Persistence of direction of a sputtered atom after one collision

A sputtered atom of mass m strikes a gas atom of mass M and leaves at an angle θ to its former direction. The angle is measured in the laboratory, the frame in which the chamber is at rest. The persistence of direction is the mean cosine g = ⟨cos θ⟩. It is 1 for an undeflected atom and 0 for outgoing directions spread uniformly over the sphere. For hard spheres and a cold gas,

g = 1 − M²/(3m²) for m ≥ M,
g = 2m/(3M) for m ≤ M.   (1)

Comments 1 to 5 derive this statement, comments 6 to 12 draw its consequences, and comment 13 applies it to tantalum in neon.

1. On "hard spheres" and "cold gas"

These words stand for four premises, which set the range of validity of (1).

(a) Two atoms collide at a time, by classical nonrelativistic mechanics and without external forces.

(b) The atoms are smooth elastic spheres. They interact when their centres reach the distance d, the sum of the two radii, which does not depend on speed. The impulse acts along the line of centres, and kinetic energy is conserved.

(c) The gas is cold: the gas atom is at rest in the laboratory before the collision.

(d) The gas atoms are placed at random with uniform density. Given that a collision occurs, the line of flight therefore crosses a disc of area πd², centred on the gas atom and normal to the flight, at a uniformly distributed point.

Brackets ⟨ ⟩ denote the average over this disc, with each collision counted once. The incoming atom has speed v and moves along the unit vector e. A prime marks a value after the collision, and γ = m/M is the mass ratio, so γ > 1 means that the sputtered atom is the heavier partner.

2. On why the collision merely turns the relative velocity

Let v₁ and v₂ be the velocity vectors of the sputtered atom and the gas atom. Define the centre-of-mass velocity V = (mv₁ + Mv₂)/(m + M) and the relative velocity u = v₁ − v₂. Solving for the two velocities gives

v₁ = V + Mu/(m + M),   v₂ = V − mu/(m + M).   (2)

In the sum of the kinetic energies the cross terms in V·u cancel, leaving (m + M)|V|²/2 + μ|u|²/2, where μ = mM/(m + M) is the reduced mass. Conservation of momentum keeps V fixed, and conservation of energy then keeps |u| fixed. By premise (c), the values before the collision are

V = γve/(1 + γ),   u = ve.   (3)

Let k be the unit vector from the centre of the gas atom to the centre of the sputtered atom at contact. By premise (b) the sputtered atom receives an impulse Jk and the gas atom receives −Jk, so u′ = u + (J/μ)k. The condition |u′|² = |u|² reads (J/μ)(2u·k + J/μ) = 0. The root J = 0 would let the spheres pass through each other, so J/μ = −2u·k. Writing u′ = vw with a unit vector w, we have

w = e − 2(e·k)k.   (4)

The component of the relative velocity along the line of centres is reversed, and the rest is unchanged.

3. On "isotropic in the centre-of-mass frame"

The impact parameter b is the distance between the incoming line of flight and the centre of the gas atom. At contact the part of k normal to e has length b/d, so (e·k)² = 1 − b²/d². Let χ be the angle between e and w, the deflection in the centre-of-mass frame, and put x = cos χ. The scalar product of (4) with e gives

x = 1 − 2(e·k)² = 2b²/d² − 1.   (5)

A head-on collision has x = −1 and a grazing one has x = 1. By premise (d) the probability of an impact parameter between b and b + db is the area of a ring divided by that of the disc, 2πb db/(πd²). By (5) this equals dx/2. Thus x is uniformly distributed between −1 and 1, and ⟨x⟩ = 0.

The part of w normal to e points along the part of k normal to e, whose azimuth φ is uniform by premise (d). The joint probability is dx dφ/(4π), and dx dφ is the element of solid angle. The vector w is therefore isotropic, whatever the masses and the speed.

4. On the return to the laboratory

Insert the unchanged V from (3) and u′ = vw into (2):

v₁′ = v(γe + w)/(1 + γ).   (6)

The vector γe + w has the component γ + x along e and a component of length √(1 − x²) normal to e. Its length is

s = √(1 + γ² + 2γx).   (7)

The outgoing speed is v′ = vs/(1 + γ). The cosine of the laboratory angle is the forward component divided by the length:

cos θ = (γ + x)/s.   (8)

Both v and d have dropped out. The distribution of θ is fixed by the mass ratio, so sputtered atoms with any spectrum of energies have the same g. The direction is undefined if s = 0, which requires γ = 1 and x = −1; this single value of x has probability zero and does not affect the average.

5. On the integral, and the absolute value in its lower limit

By (8) and the uniform distribution of x,

g = (1/2) ∫ (γ + x) dx/√(1 + γ² + 2γx), from x = −1 to 1.

Take s as the variable; it increases with x. From (7), x = (s² − 1 − γ²)/(2γ) and dx = s ds/γ. The probability element and the cosine become

dx/2 = s ds/(2γ),   cos θ = (s² + γ² − 1)/(2γs).   (9)

At x = 1 the length is s = γ + 1. At x = −1 it is √((γ − 1)²) = |γ − 1|, since a length cannot be negative. In the product of the two expressions (9) the factor s cancels:

g = [1/(4γ²)] ∫ (s² + γ² − 1) ds, from s = |γ − 1| to γ + 1.   (10)

The antiderivative is s³/3 + (γ² − 1)s.

For γ ≥ 1 the lower limit is γ − 1. The limits differ by 2, and their cubes differ by 6γ² + 2. Hence

g = [2γ² + 2/3 + 2(γ² − 1)]/(4γ²) = 1 − 1/(3γ²).

For γ ≤ 1 the lower limit is 1 − γ. The limits differ by 2γ, and their cubes differ by 2γ³ + 6γ. Hence

g = [2γ³/3 + 2γ + 2γ(γ² − 1)]/(4γ²) = 2γ/3.

With γ = m/M these are the two lines of (1). No expansion in the mass ratio has been made in either.

6. On why there are two branches

By (6), the outgoing velocities, in units of v/(1 + γ), cover uniformly a sphere of radius 1 centred at γe. The angle θ gives the direction in which a point of this sphere lies as seen from the origin. For γ > 1 the origin is outside the sphere, and the outgoing directions fill a forward cone. For γ < 1 it is inside, and they fill the whole solid angle.

The head-on collision shows the change. It gives v₁′ = v(γ − 1)e/(γ + 1), so a heavier atom continues forward and a lighter one is thrown back. The absolute value in (10) records this reversal. If it were omitted, the expression 1 − 1/(3γ²) would be obtained for light atoms too, and for γ² < 1/6 it would fall below −1, which a mean cosine cannot do.

7. On the meeting of the branches at m = M

For γ = 1, equation (7) gives s = 2 cos(χ/2) and (9) gives cos θ = s/2. Thus θ = χ/2, and g is the integral of s²/4 from 0 to 2, which is 2/3. Both lines of (1) take this value.

The slopes dg/dγ are 2/3 on the light side and 2/(3γ³) on the heavy side, so they too agree at γ = 1. The second derivative jumps there from 0 to −2. Both slopes are positive, and g rises steadily from 0 to 1 as γ goes from 0 to infinity.

8. On the largest deflection of a heavy atom

For γ > 1 write (9) as

cos θ = [s + (γ² − 1)/s]/(2γ).

The two terms in the bracket are positive and have the fixed product γ² − 1. Their sum is least when they are equal, at s = √(γ² − 1), which lies between the limits γ − 1 and γ + 1 and corresponds to x = −1/γ. There cos θ = √(γ² − 1)/γ, so the largest deflection θmax obeys

sin θmax = 1/γ = M/m.   (11)

At both limits of s the cosine is 1. The grazing collision and the head-on collision both leave the direction unchanged, and each angle between 0 and θmax is reached at two impact parameters, with two different outgoing speeds.

9. On the distribution behind the mean

For γ > 1 and a chosen θ below θmax, equation (9) is the quadratic s² − 2γs cos θ + γ² − 1 = 0. Its roots are

s₊ = γ cos θ + √(1 − γ² sin²θ),
s₋ = γ cos θ − √(1 − γ² sin²θ).

By comment 8 the deflection exceeds θ when s lies between them. Integrating the probability element s ds/(2γ) over this interval gives the probability Q(θ) of a deflection larger than θ:

Q(θ) = (s₊² − s₋²)/(4γ) = cos θ √(1 − γ² sin²θ).   (12)

This supplies a second route to g. For one collision, 1 − cos θ is the integral of sin t from t = 0 to θ. On averaging, each angle t is counted with the probability Q(t) that the deflection exceeds it. So 1 − g is the integral of Q(t) sin t from 0 to θmax. With y = sin t,

1 − g = ∫ y √(1 − γ²y²) dy, from y = 0 to 1/γ.

The antiderivative is −(1 − γ²y²)^(3/2)/(3γ²), and the integral is 1/(3γ²), in agreement with (1).

10. On turning the mean cosine into an angle

Let θrms = √⟨θ²⟩ and keep γ > 1. Since 2(1 − cos θ) = 4 sin²(θ/2), the ratio of θ² to 2(1 − cos θ) is the square of θ/(2 sin(θ/2)). This last quantity tends to 1 at small θ and increases with θ, because its derivative has the sign of tan(θ/2) − θ/2, which is positive for 0 < θ < π. In each collision, therefore,

2(1 − cos θ) ≤ θ² ≤ 2K²(1 − cos θ),   K = θmax/(2 sin(θmax/2)).

Averaging with 2(1 − g) = 2/(3γ²) and taking the square root gives

√(2/3)/γ ≤ θrms ≤ K√(2/3)/γ.   (13)

As γ grows, θmax tends to 0 and K tends to 1. The angle is then of first order in M/m, while the loss of mean cosine is of second order.

11. On direction as distinct from velocity and energy

The persistence of velocity, p = ⟨v′ cos θ⟩/v, weights each cosine with the outgoing speed. That weight cancels the denominator s in (8), and ⟨x⟩ = 0 gives

p = ⟨γ + x⟩/(1 + γ) = γ/(1 + γ).   (14)

No square root is left, so one formula covers all mass ratios. The fraction of kinetic energy kept is s²/(1 + γ)², and (7) gives ⟨s²⟩ = 1 + γ². The mean fraction lost is

ε = 1 − (1 + γ²)/(1 + γ)² = 2γ/(1 + γ)².   (15)

For a heavy atom 1 − p and ε are of first order in 1/γ. The ratio of the energy loss to the loss of direction is

ε/(1 − g) = 6γ³/(1 + γ)², for γ ≥ 1.   (16)

This is the product of the increasing factors 6γ and γ²/(1 + γ)². It starts from 3/2 at equal masses and grows without bound.

The plot below shows g, p and ε from (1), (14) and (15) against the mass ratio γ, the only parameter on which they depend. Both persistences rise steadily with γ, and the two branches of g join with equal slopes at m = M, where ε has its maximum of 1/2. On the heavy side g approaches 1 much sooner than p does: at γ = 8.967, marked for tantalum in neon, g is already 0.996, while a collision still removes on average 18.1 % of the energy.

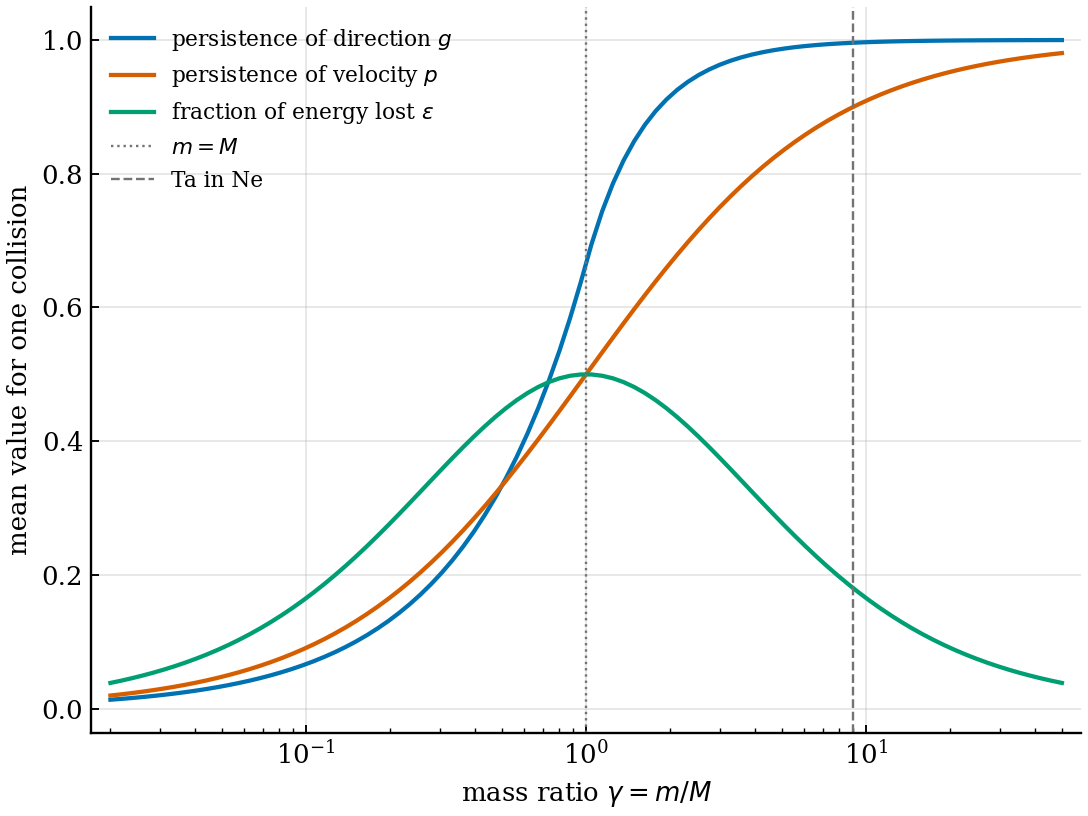

12. On using one collision to describe a flight

One more premise is needed.

(e) The atom flies straight between collisions, and each collision is with a fresh gas atom at rest, independently of the earlier ones.

Let eⱼ be the direction after j collisions, with e₀ = e. The next direction is cos θ times eⱼ plus a part normal to eⱼ. At fixed θ the normal part averages to zero, because its azimuth is uniform. The distribution of θ does not depend on the speed, so the mean of the next direction, for given eⱼ, is geⱼ whatever the earlier collisions were. After N collisions the mean direction is g^N e. The angle Θ between the current and the original direction then has ⟨cos Θ⟩ = g^N. The energy fractions kept in successive collisions are likewise independent, so the mean energy is (1 − ε)^N times the initial energy E₀.

Let n be the number density of the gas and ℓ the path length measured along the trajectory. The probability of a collision in a step dℓ is nπd² dℓ at any speed, so the mean free path is λ = 1/(nπd²). The number N of collisions in a path ℓ follows the Poisson law exp(−a) a^N/N!, with mean a = ℓ/λ. Multiplying by g^N and summing the exponential series gives exp(−a) exp(ga). The same sum with 1 − ε in place of g gives the mean energy:

⟨cos Θ⟩ = exp(−ℓ/Ld),   Ld = λ/(1 − g),
⟨E⟩/E₀ = exp(−ℓ/Le),   Le = λ/ε.   (17)

For γ ≥ 1 the ratio Ld/Le of the two decay lengths is given by (16). Each step dℓ advances the atom by cos Θ dℓ along e, so integrating the first line of (17) gives the mean advance

⟨z⟩ = Ld[1 − exp(−ℓ/Ld)].   (18)

13. On the numbers for tantalum in neon

Take a sputtered Ta atom with m = 180.948 amu in Ne process gas with M = 20.180 amu, and treat the pair as a model system obeying premises (a) to (e). The mass ratio is γ = 8.967, so the first line of (1) applies:

g = 0.99585,   1 − g = 0.00415.

By (11) no single collision turns the atom by more than 6.40°. By (13) the root-mean-square deflection lies between 5.217° and 5.220°. By (14) and (15) the same collision removes on average 10.0 % of the forward momentum and 18.1 % of the kinetic energy. These figures follow from the two masses, without a value for the diameter or the initial energy.

For the flight, take a gas density n = 1.0 × 10²⁰ m⁻³, a path ℓ = 100 mm and an assumed contact distance d = 0.30 nm. The model's mean free path is λ = 35.4 mm. The path holds on average 2.83 collisions, and 94.1 % of the atoms collide at least once, this fraction being 1 − exp(−ℓ/λ). The decay lengths in (17) are Ld = 8.53 m for direction and Le = 0.196 m for energy, in the ratio 43.5.

At the end of the path ⟨cos Θ⟩ = 0.9883, and (18) gives a mean advance of 99.4 mm along the original direction. The model's Ta atom thus flies nearly straight while it slows down: its mean advance falls short of the path length by 0.58 %, while it loses on average 40 % of its energy.